# Constraint ladder for stress in lines and fills

**Lecturer:** A metal line fills a trench, and its free size no longer matches the space it occupies. Its stress depends on how many directions are held. The setting is a ruthenium line in a trench capped with silicon nitride, treated as a model metal line with assumed constants. The claim is that, for a misfit strain $e$, the stress in each held direction is

$$\sigma_n=-\frac{E\,e}{1-(n-1)\nu},\qquad n=1,2,3,$$

where $n$ counts the held directions, $E$ is Young's modulus and $\nu$ is Poisson's ratio. Tension is positive.

**Student:** Misfit relative to what? The trench changes size on cooling too.

**Lecturer:** Relative to the trench. Let the unstressed metal have isotropic strain $e_m$ and let the surroundings have isotropic strain $e_s$, both counted from a common stress-free state. Define

$$e=e_m-e_s .$$

I also measure the line's strains relative to the surroundings: $\varepsilon_i=\varepsilon_i^{\text{tot}}-e_s$. The elastic strain, which is the part that carries stress, is then

$$\varepsilon_i^{\text{tot}}-e_m=\varepsilon_i-e .$$

So $e_s$ drops out once $e$ is known. A positive $e$ means the metal is too large for its space, and a negative $e$ means it is too small.

## Premises

**Student:** What else are you assuming?

**Lecturer:** Five things.

1. The line is a rectangular block with $x$ along its length, $y$ across its width and $z$ along its height.
2. Strains are small, and the metal is homogeneous, isotropic and linearly elastic, with $E>0$ and $-1<\nu<1/2$.
3. The misfit $e$ is uniform, and there are no body forces.
4. A direction is *held* when both faces normal to it have zero normal displacement relative to the surroundings. The contact transmits push and pull but no shear.
5. A direction is *free* when at least one of its two faces carries no traction. The other face is also traction-free or rests on a smooth support with zero normal displacement.

Hooke's law with misfit then reads, for stresses along the three axes,

$$\varepsilon_x=e+\frac{\sigma_x-\nu(\sigma_y+\sigma_z)}{E},\tag{1}$$

and the laws for $y$ and $z$ follow by exchanging the axes. I look for uniform stresses with no shear. Such a field satisfies equilibrium, because all its derivatives vanish. It also meets the shear-free condition on every face. What remains is to set $\varepsilon_i=0$ in each held direction and $\sigma_i=0$ in each free one.

## First rung: the length is held

**Student:** Then the first case is one line of algebra.

**Lecturer:** It is. Put $\varepsilon_x=0$ and $\sigma_y=\sigma_z=0$ into (1):

$$0=e+\frac{\sigma_x}{E}\quad\Longrightarrow\quad \sigma_x=-E\,e .$$

The sideways strains follow from Hooke's law for $y$ and $z$:

$$\varepsilon_y=\varepsilon_z=e-\frac{\nu\sigma_x}{E}=(1+\nu)\,e .$$

For $\nu>0$ these exceed the misfit itself in magnitude, because the lengthwise stress adds a Poisson strain of the same sign as $e$.

## Second rung: length and width are held

**Student:** Now hold the width as well. I would expect a second stress $-Ee$ across the line, with the lengthwise stress left alone.

**Lecturer:** Test that guess in (1). With $\sigma_x=\sigma_y=-Ee$ and $\sigma_z=0$,

$$\varepsilon_x=e-e+\nu e=\nu e .$$

This is nonzero when $\nu e\neq0$, so the length would not be held. The stress across the width produces a Poisson strain along the length, and further lengthwise stress has to cancel it. The two conditions must be solved together:

$$0=Ee+\sigma_x-\nu\sigma_y,\qquad 0=Ee+\sigma_y-\nu\sigma_x .$$

Subtracting them gives $(1+\nu)(\sigma_x-\sigma_y)=0$. Since $1+\nu>0$, the two stresses are equal. Either equation then gives

$$\sigma_x=\sigma_y=-\frac{E\,e}{1-\nu}.$$

The height is free and changes by

$$\varepsilon_z=e-\frac{\nu(\sigma_x+\sigma_y)}{E}=e+\frac{2\nu e}{1-\nu}=\frac{1+\nu}{1-\nu}\,e .\tag{2}$$

## Third rung: all three directions are held

**Lecturer:** A rigid cap removes the height change in (2). All three strains vanish, so

$$0=Ee+\sigma_x-\nu(\sigma_y+\sigma_z),$$

together with the two equations obtained by exchanging axes. Subtracting any two of them again gives $(1+\nu)(\sigma_i-\sigma_j)=0$, so all three stresses are equal. One equation is left:

$$0=Ee+(1-2\nu)\sigma\quad\Longrightarrow\quad \sigma_x=\sigma_y=\sigma_z=-\frac{E\,e}{1-2\nu}.$$

**Student:** So each added hold removes another $\nu$ from the denominator.

**Lecturer:** Yes. In a given held direction, the other $n-1$ held directions carry the same stress, and each contributes $-\nu\sigma/E$ to the strain. Hence $0=Ee+[1-(n-1)\nu]\sigma$, which is the formula I began with. For $0<\nu<1/2$ we have $1>1-\nu>1-2\nu>0$, so the stress magnitude rises at each rung when $e\ne0$. For $\nu=0$ the three magnitudes coincide.

## Why the uniform field is the solution

**Student:** You assumed a uniform field and found one. A nonuniform field might meet the same conditions.

**Lecturer:** Suppose two solutions exist, and denote their differences by $\Delta$. The misfit cancels in the difference, so $\Delta\sigma$ and $\Delta\varepsilon$ obey Hooke's law with $e=0$. Equilibrium and the divergence theorem give

$$\int \Delta\sigma_{ij}\,\Delta\varepsilon_{ij}\,dV=\oint \Delta t_i\,\Delta u_i\,dA,\tag{3}$$

where $t_i$ is the traction, $u_i$ is the displacement relative to the surroundings, and repeated indices are summed. On every face, each component has either a prescribed traction or a prescribed displacement. One factor in each product is therefore zero, and the right side vanishes.

**Student:** A zero integral does not make the integrand zero.

**Lecturer:** It does if the integrand cannot be negative and the fields are continuous. In an isotropic solid, stress and strain differences share principal axes. Along those axes, Hooke's law gives

$$\sum_i\Delta\varepsilon_i=\frac{1-2\nu}{E}\sum_i\Delta\sigma_i,\qquad \Delta\varepsilon_i-\Delta\varepsilon_j=\frac{1+\nu}{E}(\Delta\sigma_i-\Delta\sigma_j).$$

Split the sum of products into a mean part and a difference part:

$$\sum_i\Delta\sigma_i\Delta\varepsilon_i=\frac13\sum_i\Delta\sigma_i\sum_j\Delta\varepsilon_j+\frac13\sum_{i<j}(\Delta\sigma_i-\Delta\sigma_j)(\Delta\varepsilon_i-\Delta\varepsilon_j).$$

Inserting the two relations gives

$$\sum_i\Delta\sigma_i\Delta\varepsilon_i=\frac{E}{3(1-2\nu)}\Big(\sum_i\Delta\varepsilon_i\Big)^2+\frac{E}{3(1+\nu)}\sum_{i<j}(\Delta\varepsilon_i-\Delta\varepsilon_j)^2 .$$

Both coefficients are positive under premise 2. The integrand must vanish at each point, which forces $\Delta\varepsilon=0$ and then $\Delta\sigma=0$. The stress is unique.

**Student:** Suppose the trench walls grip the metal instead of letting it slide. Does the ladder survive?

**Lecturer:** The third rung does. Its relative displacement is zero everywhere, so it also satisfies a bonded condition on every face, and the same uniqueness argument applies. On the second rung, (2) makes the metal slide vertically along the side walls whenever $e\neq0$. A bonded wall forbids that motion, so the second formula needs the smooth contact of premise 4. The first formula needs it at the end faces for the same reason.

## Does the largest stress mean the earliest yielding?

**Student:** The third rung has the largest stress. It should reach yield first.

**Lecturer:** That depends on the yield criterion. Take the von Mises criterion, whose equivalent stress $\sigma_v$ for principal stresses along our axes is

$$\sigma_v^2=\tfrac12\left[(\sigma_x-\sigma_y)^2+(\sigma_y-\sigma_z)^2+(\sigma_z-\sigma_x)^2\right].$$

The first rung has one nonzero stress, so $\sigma_v=E|e|$. The second has two equal stresses and one zero, so $\sigma_v=E|e|/(1-\nu)$. The third has three equal stresses, so $\sigma_v=0$. Under this criterion, the rigidly held line does not yield at any misfit within the elastic model. Its stress is purely hydrostatic.

## A cap that gives way

**Student:** Your third formula diverges as $\nu\to1/2$. That looks like a defect.

**Lecturer:** The sum of the three Hooke equations shows its origin:

$$\varepsilon_x+\varepsilon_y+\varepsilon_z=3e+\frac{1-2\nu}{E}(\sigma_x+\sigma_y+\sigma_z).$$

As $\nu\to1/2$, a finite stress loses its power to change the volume. Rigid holding still demands that the volume misfit $3e$ be cancelled, so the required stress grows without bound.

**Student:** Then let the cap deform.

**Lecturer:** Keep length and width rigidly held and the trench floor smooth and fixed. Let the cap resist any height change with a stiffness $k>0$, defined as stress per unit height strain of the line:

$$\sigma_z=-k\,\varepsilon_z .\tag{4}$$

The minus sign makes the cap push down on a line that grows and pull up on a line that shrinks. Locally, the top face of a line of height $h$ obeys $t_z=-k\,u_z/h$. The top face then contributes $-(k/h)\int(\Delta u_z)^2dA\le0$ to the right side of (3), while the left side is nonnegative. Both sides vanish, so this solution is unique as well.

The in-plane conditions $\varepsilon_x=\varepsilon_y=0$ make $\sigma_x=\sigma_y=s$ by the same subtraction as before, with

$$s=\frac{\nu\sigma_z-Ee}{1-\nu}.\tag{5}$$

Put this into Hooke's law for the height:

$$E\varepsilon_z=Ee+\sigma_z-2\nu s=\frac{(1+\nu)Ee+(1-\nu-2\nu^2)\sigma_z}{1-\nu}.$$

Because $1-\nu-2\nu^2=(1+\nu)(1-2\nu)$,

$$E\varepsilon_z=\frac{1+\nu}{1-\nu}\left[Ee+(1-2\nu)\sigma_z\right].$$

Now replace $\varepsilon_z$ by $-\sigma_z/k$ and multiply by $(1-\nu)/(1+\nu)$:

$$-c\,\sigma_z=Ee+(1-2\nu)\sigma_z,\qquad c=\frac{1-\nu}{1+\nu}\,\frac{E}{k}.$$

Solving for $\sigma_z$, and then using (5), gives

$$\sigma_z=-\frac{Ee}{1-2\nu+c},\qquad s=-\frac{Ee}{1-\nu}\left[1+\frac{\nu}{1-2\nu+c}\right].\tag{6}$$

**Student:** Show me that this connects the upper two rungs.

**Lecturer:** For $k\to0$, $c\to\infty$. Then $\sigma_z\to0$ and $s\to-Ee/(1-\nu)$, the second rung. For $k\to\infty$, $c\to0$. The bracket becomes $(1-\nu)/(1-2\nu)$, and both stresses reach $-Ee/(1-2\nu)$, the third rung. For $0<\nu<1/2$ the bracket falls steadily as $c$ grows, so a finite cap stiffness puts the in-plane stress magnitude between the two rungs.

**Student:** And the divergence?

**Lecturer:** At $\nu\to1/2$ with finite $k$, $c\to E/(3k)$, and (6) gives

$$\sigma_z\to-3ke,\qquad s\to-(2E+3k)e .$$

Both are finite. By (4), $\varepsilon_z\to3e$: the height takes up the whole volume misfit.

The equivalent stress for the compliant cap is $\sigma_v=|s-\sigma_z|$, since two principal stresses are equal. From (6),

$$\sigma_v=\frac{E|e|\,c}{(1-\nu)(1-2\nu+c)} .\tag{7}$$

It vanishes for a rigid cap and returns to $E|e|/(1-\nu)$ when the cap has no stiffness.

## Numerical illustration: a model line in a capped trench

**Student:** Put numbers on the ruthenium line under its nitride cap.

**Lecturer:** I use a model line of that geometry, with assumed parameters throughout: $E$ = 400 GPa, $\nu$ = 0.25, and constant thermal expansion coefficients of 7 × 10⁻⁶ K⁻¹ for the metal and 3 × 10⁻⁶ K⁻¹ for the surroundings. The assumed stress-free temperature is 700 K, and the line is cooled to 300 K. The assumed stiffness of the compliant cap is $k$ = 200 GPa.

With $T_0$ the stress-free temperature and $\alpha_m,\alpha_s$ the two expansion coefficients, the free strains are $e_m=\alpha_m(T-T_0)$ and $e_s=\alpha_s(T-T_0)$. Therefore

$$e=(\alpha_m-\alpha_s)(T-T_0),$$

which gives $e$ = −0.00160. The metal is too small for its space, so the held directions are in tension. The compliance parameter is $c$ = 1.20. The ladder and equations (6) and (7) then give these stresses in MPa:

| State of the model line | $\sigma_x$ | $\sigma_y$ | $\sigma_z$ | $\sigma_v$ |
|---|---:|---:|---:|---:|
| Length held | 640 | 0 | 0 | 640 |
| Length and width held, no cap | 853 | 853 | 0 | 853 |
| Length and width held, compliant cap | 979 | 979 | 376 | 602 |
| All three rigidly held | 1280 | 1280 | 1280 | 0 |

**Student:** So calling this cap rigid would overstate the vertical stress.

**Lecturer:** By more than a factor of two. The compliant cap gives 29 percent of the rigid-cap vertical stress and 76 percent of the rigid-cap in-plane stress. These values belong to the model line and its assumed constants. For this line, the rigid third rung is an upper bound on the tension in every direction, and the uncapped second rung is a lower bound on the in-plane tension under the compliant cap.

The plot below shows the stresses from (6) and (7) against the cap stiffness $k$, with $E$ = 400 GPa, $\nu$ = 0.25 and $e$ = −0.00160 held fixed. As the cap stiffens, the in-plane tension climbs from the second rung to the third, and the vertical tension rises from near zero towards the same value. The gap between them closes, so the equivalent stress falls towards zero even as both tensions grow.

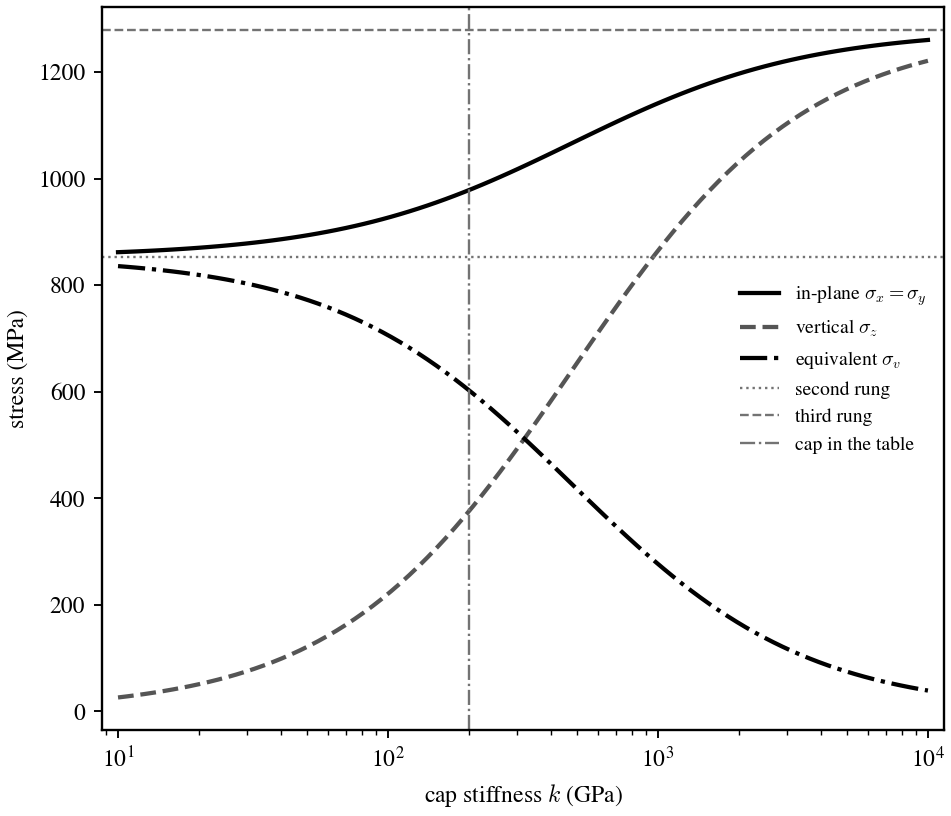

